\section*{How does an exponential band tail set the mobility and saturation current of an a-Si:H transistor?}

I am stuck on a problem about an n-channel thin-film transistor. Its channel is hydrogenated amorphous silicon grown at low temperature, and its conduction-band tail has the characteristic energy $kT_0=35$ meV. The device is at $T=300$ K. The remaining data are:
\begin{itemize}
\item gate voltage $V_G=12$ V and threshold voltage $V_T=2$ V;
\item gate insulator of thickness $d=300$ nm, with assumed relative permittivity $7$;
\item assumed relative permittivity of the channel, $12$;
\item assumed density of tail states below the band edge $E_c$, $N_t=1.5 \times 10^{20}\ \mathrm{cm^{-3}}$;
\item assumed effective density of band states, $N_c=10^{20}\ \mathrm{cm^{-3}}$;
\item assumed mobility of free electrons, $\mu_0=10\ \mathrm{cm^2/(V\,s)}$;
\item ratio of channel width to length, $W/L=10$.
\end{itemize}

Most of the induced electrons are trapped in the tail. I need to:
\begin{enumerate}
\item find how the effective mobility and the saturation current depend on $V_G-V_T$;
\item calculate the mobility at the given gate voltage;
\item calculate the saturation current there and at $V_G=7$ V.
\end{enumerate}

How do I get from the tail to these numbers?

\section*{Answer}

The route is to find the trapped density at the interface from the gate charge, then the free density that shares its Fermi level. Write $\gamma=T_0/T$ and $U=V_G-V_T$. All charges below are magnitudes.

\subsection*{Premises}

The film is thick enough for the field to vanish deep inside it. Trapped electrons supply the space charge in Poisson's equation. Free electrons obey Boltzmann statistics. Charge in deeper states is taken as constant and is absorbed in $V_T$, so that the tail charge per area at small drain voltage is $Q=C_iU$. Contact resistance is left out.

\subsection*{Trapped and free densities}

Let $\eta=E_F-E_c$, which depends on the depth $x$ below the interface. The model continues the exponential density of localized states through $E_c$:
\begin{equation}
g(E)=\frac{N_t}{kT_0}\,e^{(E-E_c)/kT_0}.
\end{equation}
Multiplying by the Fermi function and integrating over energy gives, for $T<T_0$,
\begin{equation}
n_t=\theta N_t\,e^{\eta/kT_0},\qquad
\theta=\frac{\pi/\gamma}{\sin(\pi/\gamma)} .
\end{equation}
The free density is $n_f=N_c\,e^{\eta/kT}$. Eliminating $\eta$ yields
\begin{equation}
n_f=N_c\left(\frac{n_t}{\theta N_t}\right)^{\gamma}.
\end{equation}

\subsection*{Poisson's equation}

Let $F$ be the field pointing from the gate into the film. Then
\begin{equation}
\frac{dF}{dx}=-\frac{q n_t}{\varepsilon_s},\qquad \frac{d\eta}{dx}=-qF .
\end{equation}
Dividing the first equation by the second gives $F\,dF=(n_t/\varepsilon_s)\,d\eta$. Integration from the deep film, where $F$ and $n_t$ vanish, gives
\begin{equation}
F^2=\frac{2kT_0\,n_t}{\varepsilon_s}.
\end{equation}
With a subscript $s$ on $n_t$, $n_f$, $F$ and $\eta$ for values at the interface, Gauss's law $Q=\varepsilon_sF_s$ leads to
\begin{equation}
n_{t,s}=\frac{Q^2}{2\varepsilon_s kT_0}.
\end{equation}

The free charge per area follows by changing the variable from $x$ to $\eta$. Since $F=F_s\,e^{(\eta-\eta_s)/2kT_0}$,
\begin{equation}
Q_f=\int_{-\infty}^{\eta_s}\frac{n_f}{F}\,d\eta
=\frac{n_{f,s}}{F_s}\,\frac{2kT_0}{2\gamma-1}
=\frac{Q}{2\gamma-1}\,\frac{n_{f,s}}{n_{t,s}} .
\end{equation}
Here $n_{t,s}\propto Q^2$ and $n_{f,s}\propto Q^{2\gamma}$, so $Q_f\propto Q^{2\gamma-1}$.

\subsection*{Mobility and current}

At small drain voltage the free charge carries the current, while the effective mobility is defined with the whole charge $Q$. Thus
\begin{equation}
\mu_{\mathrm{eff}}=\mu_0\frac{Q_f}{Q}
=\frac{\mu_0}{2\gamma-1}\,\frac{N_c}{\theta N_t}
\left(\frac{C_i^2U^2}{2\varepsilon_s kT_0\,\theta N_t}\right)^{\gamma-1}
\propto U^{2T_0/T-2}.
\end{equation}
If the mobility is instead defined by the transconductance, it is $\mu_0\,dQ_f/dQ=(2\gamma-1)\mu_{\mathrm{eff}}$, which has the same exponent.

For the saturation current, use the gradual-channel premise. Where the channel potential is $V$, the charge is $C_i(U-V)$, and it reaches zero at the drain end. Integrating the current along the channel gives
\begin{equation}
I_{\mathrm{sat}}=\frac{W}{L}\,\mu_0\int_0^{U}Q_f\,dV
=\frac{W}{L}\,\frac{\mu_{\mathrm{eff}}(U)\,C_iU^2}{2\gamma}
\propto U^{2T_0/T}.
\end{equation}

\subsection*{Numbers}

The thermal energy is $kT=25.9$ meV, so
\begin{equation}
\gamma=\frac{35\ \mathrm{meV}}{25.9\ \mathrm{meV}}=1.35,\qquad \theta=3.17.
\end{equation}
The mobility therefore varies as $U^{0.708}$ and the saturation current as $U^{2.71}$.

At $U=10$ V the insulator capacitance and the channel charge are
\begin{align}
C_i&=\frac{\varepsilon_i}{d}=2.07 \times 10^{-8}\ \mathrm{F/cm^2},\\
Q&=C_iU=2.07 \times 10^{-7}\ \mathrm{C/cm^2}.
\end{align}
The densities at the interface follow:
\begin{align}
n_{t,s}&=\frac{Q^2}{2\varepsilon_s kT_0}=3.58 \times 10^{18}\ \mathrm{cm^{-3}},\\
n_{f,s}&=N_c\left(\frac{n_{t,s}}{\theta N_t}\right)^\gamma=1.34 \times 10^{17}\ \mathrm{cm^{-3}}.
\end{align}
The Fermi level at the interface lies $171$ meV below $E_c$. The free share of the sheet charge is
\begin{equation}
\frac{Q_f}{Q}=\frac{1}{2\gamma-1}\,\frac{n_{f,s}}{n_{t,s}}=0.0218,
\end{equation}
and the effective mobility is
\begin{equation}
\mu_{\mathrm{eff}}=10\ \mathrm{cm^2/(V\,s)}\times 0.0218
=0.218\ \mathrm{cm^2/(V\,s)}.
\end{equation}
The transconductance definition gives $0.373\ \mathrm{cm^2/(V\,s)}$.

The saturation current at $V_G=12$ V is
\begin{equation}
I_{\mathrm{sat}}=\frac{W}{L}\,\frac{\mu_{\mathrm{eff}}C_iU^2}{2\gamma}
=1.67 \times 10^{-6}\ \mathrm{A}.
\end{equation}
At $V_G=7$ V the overdrive is $U=5$ V, half as large, and the power law gives
\begin{equation}
I_{\mathrm{sat}}=1.67 \times 10^{-6}\ \mathrm{A}\times\left(\frac{5\ \mathrm{V}}{10\ \mathrm{V}}\right)^{2.71}
=2.55 \times 10^{-7}\ \mathrm{A}.
\end{equation}
Doubling the overdrive thus multiplies the current by $6.53$. A constant mobility would multiply it by 4.

How does the saturation current fall with the overdrive, compared with the square law of a constant mobility? The plot shows both currents at $T=300$ K and $kT_0=35$ meV, with the constant mobility held at $0.218\ \mathrm{cm^2/(V\,s)}$, the value of $\mu_{\mathrm{eff}}$ at $U=10$ V. The tail gives the steeper line: its current is smaller than the square-law current by a factor of $1.35$ at $U=10$ V and by a factor of $6.9$ at $U=1$ V.

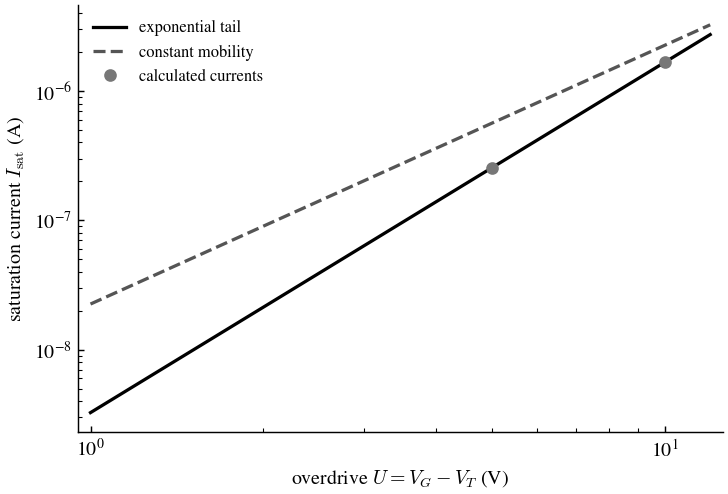

\subsection*{Checking the premises}

At the interface the free density is $3.73$ percent of the trapped density. The ratio $n_f/n_t$ is proportional to $e^{\eta(1/kT-1/kT_0)}$, so it falls with depth. The charge is therefore mostly trapped throughout the channel.

The continuation of the tail above $E_c$ can be bounded too. In that range the Fermi function is smaller than $e^{-(E-E_F)/kT}$, so the localized states above $E_c$ hold less than
\begin{equation}
\int_{E_c}^{\infty}g(E)\,e^{-(E-E_F)/kT}\,dE=\frac{N_t\,e^{\eta/kT}}{\gamma-1}.
\end{equation}
At the interface this is $15.8$ percent of $n_{t,s}$. A tail cut off at $E_c$ would lack this part at the same Fermi level, so the calculated mobility and currents belong to the model with the continued tail.